\textbf{Student.} A cooled Ising chain relaxes with barrier $4\mathcal{J}$, where $\mathcal{J}$ is its coupling. Cutting it into pieces does not change $\mathcal{J}$. Why should the barrier fall to $2\mathcal{J}$?

\textbf{Lecturer.} Count bonds. Take $H=-\mathcal{J}\sum_i s_is_{i+1}$ with $\mathcal{J}>0$, no field, $\kappa=\mathcal{J}/k_BT$ and lattice spacing $a$. In an aligned chain, flipping an interior spin breaks two bonds and costs $4\mathcal{J}$. Flipping an end spin breaks one and costs $2\mathcal{J}$. The rates will tell us when the ends matter. With Glauber dynamics an interior spin flips at
\begin{equation}
w_i=\frac{\alpha}{2}\left[1-\frac{\gamma}{2}s_i(s_{i-1}+s_{i+1})\right],\qquad \gamma=\tanh 2\kappa .
\end{equation}
I take $\alpha$ independent of temperature.

\textbf{Student.} Before solving anything, what can dimensions tell us?

\textbf{Lecturer.} The rate $\alpha$ alone carries time, and $\mathcal{J}$ enters through $\kappa$. For a segment of $N$ spins and length $L=na$, with $n=N-1$, the slowest magnetisation mode therefore has
\begin{equation}
\alpha\tau=F(\kappa,n).
\end{equation}
Thus $\tau\propto1/\alpha$ for small and large $\alpha$ alike, with no crossover in $\alpha$.

\textbf{Student.} Then give me $F$ for the uncut chain.

\textbf{Lecturer.} A flip changes $s_i$ by $-2s_i$, so $d\langle s_i\rangle/dt=-2\langle s_iw_i\rangle$. Since $s_i^2=1$, the equations for $m_i=\langle s_i\rangle$ close:
\begin{equation}
\dot m_i=-\alpha\left[m_i-\frac{\gamma}{2}(m_{i-1}+m_{i+1})\right].
\end{equation}
A wave of wavevector $k$ decays at $\lambda_k=\alpha(1-\gamma\cos ka)$. The slowest has $k=0$, and
\begin{equation}
\alpha\tau_\infty=\frac{1}{1-\gamma}=\frac{e^{4\kappa}+1}{2}.
\end{equation}
At high temperature this is $1+2\kappa+4\kappa^2+O(\kappa^3)$. At low temperature it is $e^{4\kappa}/2$ with correction $1/2$. The leading forms $1$ and $e^{4\kappa}/2$ meet at $k_BT=4\mathcal{J}/\ln2$.

\textbf{Student.} That is an activation law. Where is the dynamic exponent?

\textbf{Lecturer.} Use the correlation length. Equilibrium correlations of the infinite chain are $(\tanh\kappa)^r$ at separation $ra$, so $x\equiv a/\xi=-\ln\tanh\kappa$. This gives $\gamma=1/\cosh x$, and for $\xi\gg a$
\begin{equation}
\alpha\tau_\infty=\frac{\cosh x}{\cosh x-1}
=2\left(\frac{\xi}{a}\right)^2+\frac56+O(x^2).
\end{equation}
Hence $\tau_\infty\propto\xi^z$ with $z=2$.

\textbf{Student.} And at finite wavevector?

\textbf{Lecturer.} For $ka\ll1$,
\begin{equation}
\frac{\lambda_k}{\alpha}=1-\gamma+\frac{\gamma}{2}(ka)^2-\frac{\gamma}{24}(ka)^4+\cdots .
\end{equation}
The first two terms are equal at $ka=2\sinh(x/2)$, which becomes $k\xi=1$ when $\xi\gg a$. Below that the rate is set by $\xi$, above it by $k^2$. Near the zone edge, with $q=\pi-ka$ small, $\lambda_k/\alpha=1+\gamma-\gamma q^2/2+\cdots$.

\textbf{Student.} Now cut the chain. Can I just put $k=\pi/L$ into that formula?

\textbf{Lecturer.} No, the ends have their own rate. Let the defects remove all coupling between segments, and take $N\ge3$. An end spin sees one neighbour, and detailed balance is met by $w_1=(\alpha/2)(1-s_1s_2\tanh\kappa)$. Then
\begin{equation}
\dot m_1=-\alpha(m_1-m_2\tanh\kappa).
\end{equation}
This equals the interior equation if we add a fictitious $m_0=m_2\tanh^2\kappa$, because $2\tanh\kappa-\gamma=\gamma\tanh^2\kappa$. Try $m_j\propto\cos[\theta(j-\frac{N+1}{2})]$. The end condition becomes
\begin{equation}
\tan\frac{n\theta}{2}\,\tan\theta=\varepsilon,\qquad
\varepsilon=\frac{1}{\cosh2\kappa}=\tanh\frac{a}{\xi},
\end{equation}
and
\begin{equation}
\frac{1}{\alpha\tau_N}=1-\gamma\cos\theta .
\end{equation}

\textbf{Student.} That equation has many roots. Which one is slowest?

\textbf{Lecturer.} The root in $0<\theta<\pi/n$. There the left side rises from zero to infinity, so the root is unique, and its profile is positive on every site. The couplings between the $m_j$ are non-negative and connect the whole segment, so by the Perron--Frobenius theorem the positive profile has the smallest decay rate.

\textbf{Student.} Show me the $2\mathcal{J}$.

\textbf{Lecturer.} Take $n\varepsilon\ll1$, that is, $L\ll\xi$. Expanding the tangents gives
\begin{equation}
\theta^2=\frac{2\varepsilon}{n}-\left(\frac13+\frac{4}{3n^2}\right)\varepsilon^2+\cdots .
\end{equation}
With $\gamma=\sqrt{1-\varepsilon^2}$,
\begin{equation}
\frac{1}{\alpha\tau_N}=\frac{\varepsilon}{n}+\varepsilon^2\left(\frac13-\frac{5}{6n^2}\right)+\cdots ,
\end{equation}
and inversion yields
\begin{equation}
\alpha\tau_N=n\cosh2\kappa-\frac{n^2}{3}+\frac56+O(\varepsilon).
\end{equation}
At fixed $n$ and low temperature, $\tau_N\to n\,e^{2\kappa}/(2\alpha)$. The barrier is $2\mathcal{J}$.

\textbf{Student.} But this is $\tau_N\simeq L\xi/(\alpha a^2)$, linear in $\xi$. So cutting changes $z$ to 1!

\textbf{Lecturer.} Count both lengths. Let $a\ll\xi$ and $a\ll L$ at fixed $\ell=L/\xi$, and set $\varphi=n\theta/2$. Then $\varepsilon\to a/\xi$, and
\begin{equation}
\tau_N=\frac{2}{\alpha}\left(\frac{\xi}{a}\right)^2f(\ell),\quad
f=\frac{1}{1+4\varphi^2/\ell^2},\quad
\varphi\tan\varphi=\frac{\ell}{2},
\end{equation}
with $0<\varphi<\pi/2$. Doubling $L$ and $\xi$ together multiplies $\tau_N$ by four, so $z=2$ stands. The limits are
\begin{equation}
f=\frac{\ell}{2}-\frac{\ell^2}{6}+\cdots\ (\ell\ll1),\qquad
f=1-\frac{\pi^2}{\ell^2}+\frac{4\pi^2}{\ell^3}+\cdots\ (\ell\gg1).
\end{equation}
At fixed temperature, $\tau_N$ thus grows linearly with length and then saturates at $\tau_\infty$.

\textbf{Student.} So the barrier jumps at $L=\xi$?

\textbf{Lecturer.} It does not jump. The leading forms $\ell/2$ and $1$ meet at $L=2\xi$, where $f$ is 0.575. Since $\xi/a\simeq e^{2\kappa}/2$ at low temperature, the crossover lies at
\begin{equation}
k_BT^*=\frac{2\mathcal{J}}{\ln n}.
\end{equation}
Well below $T^*$, where $\xi\propto e^{2\kappa}$, differentiating $\ln\tau_N$ with respect to $1/k_BT$ gives the local barrier
\begin{equation}
E_N=2\mathcal{J}\left(1+\frac{L}{3\xi}+\cdots\right).
\end{equation}

The crossover at $T^*$ is a gradual bend when $\alpha\tau$ is plotted on a logarithmic scale against $\mathcal{J}/k_BT$, here for the uncut chain and for a segment of 41 spins. The slope of $\ln(\alpha\tau)$ is the local barrier in units of $\mathcal{J}$. On cooling, the segment leaves the uncut chain's curve around $T^*$ and approaches the low-temperature form $n e^{2\kappa}/2$, which has half the slope.

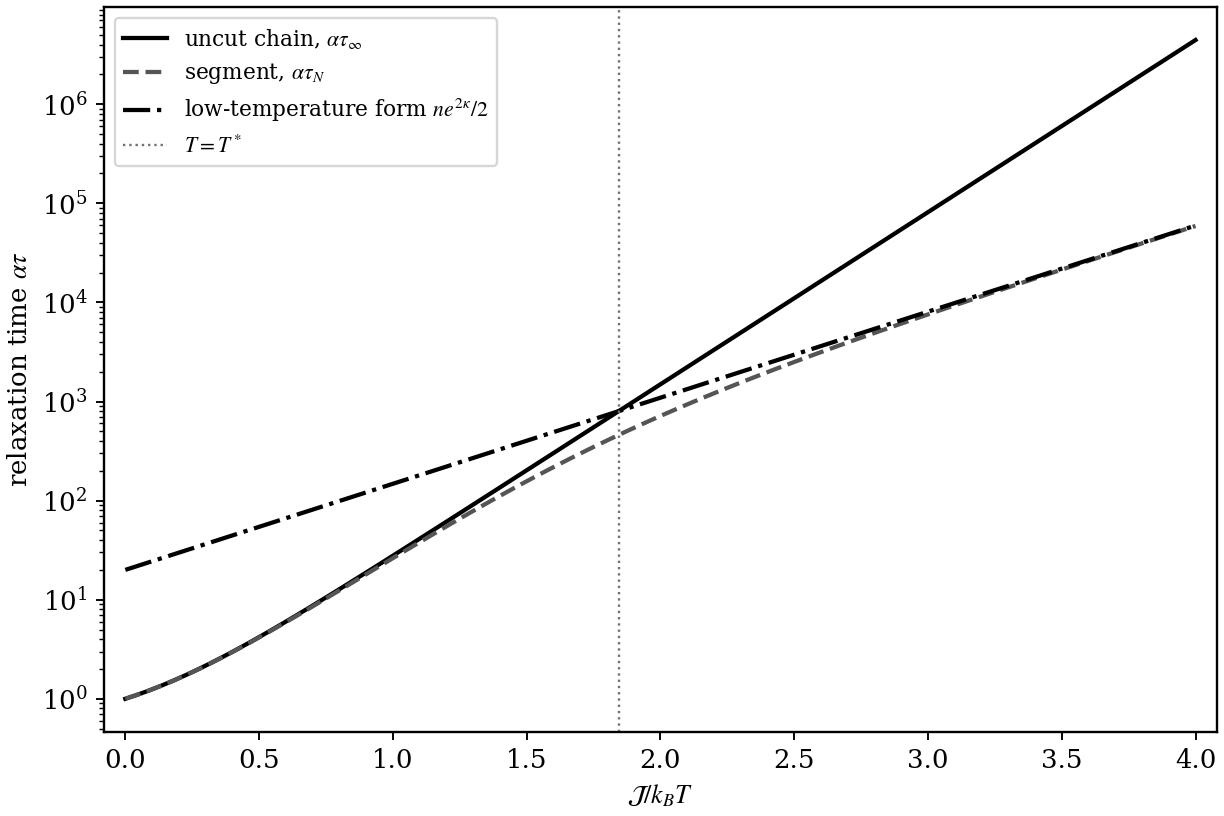

\textbf{Student.} And hot segments?

\textbf{Lecturer.} As $\kappa\to0$, $\varepsilon\to1$ and the root tends to $\theta=\pi/(n+2)$. Hence
\begin{equation}
\alpha\tau_N=1+2\kappa\cos\frac{\pi}{N+1}+O(\kappa^2).
\end{equation}
The ends now alter just the correction.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Take a model chain with assumed coupling $\mathcal{J}$ of 10 meV and assumed rate $\alpha$ of 1000 ns$^{-1}$, cut into equal segments of 41 spins. The crossover temperature $T^*$ is 62.9 K. These rows follow from the root condition:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $L/\xi$ & $\tau_\infty$ (ns) & $\tau_N$ (ns)\\
\hline
30 & 0.0349 & 2620 & 45.3\\
40 & 0.242 & 54.8 & 6.12\\
50 & 0.771 & 5.38 & 1.64
\end{tabular}
\end{center}

All three rows have $L<\xi$. In the coldest, $\xi$ is 1150 lattice spacings, and the three-term low-temperature formula agrees with the root to within one part in a thousand.

\textbf{Student.} If I plotted the first two rows as $\ln\tau$ against $1/k_BT$, what slopes would I read?

\textbf{Lecturer.} For the uncut chain, 4.00 $\mathcal{J}$. For the segments, 2.07 $\mathcal{J}$, or 20.7 meV. The excess over $2\mathcal{J}$ reflects the finite $L/\xi$ in $E_N$. Cooling at fixed $L$ removes it: $L/\xi\to0$ and $E_N\to2\mathcal{J}$. The coupling has stayed the same throughout. The ends have replaced a two-bond cost by a one-bond cost.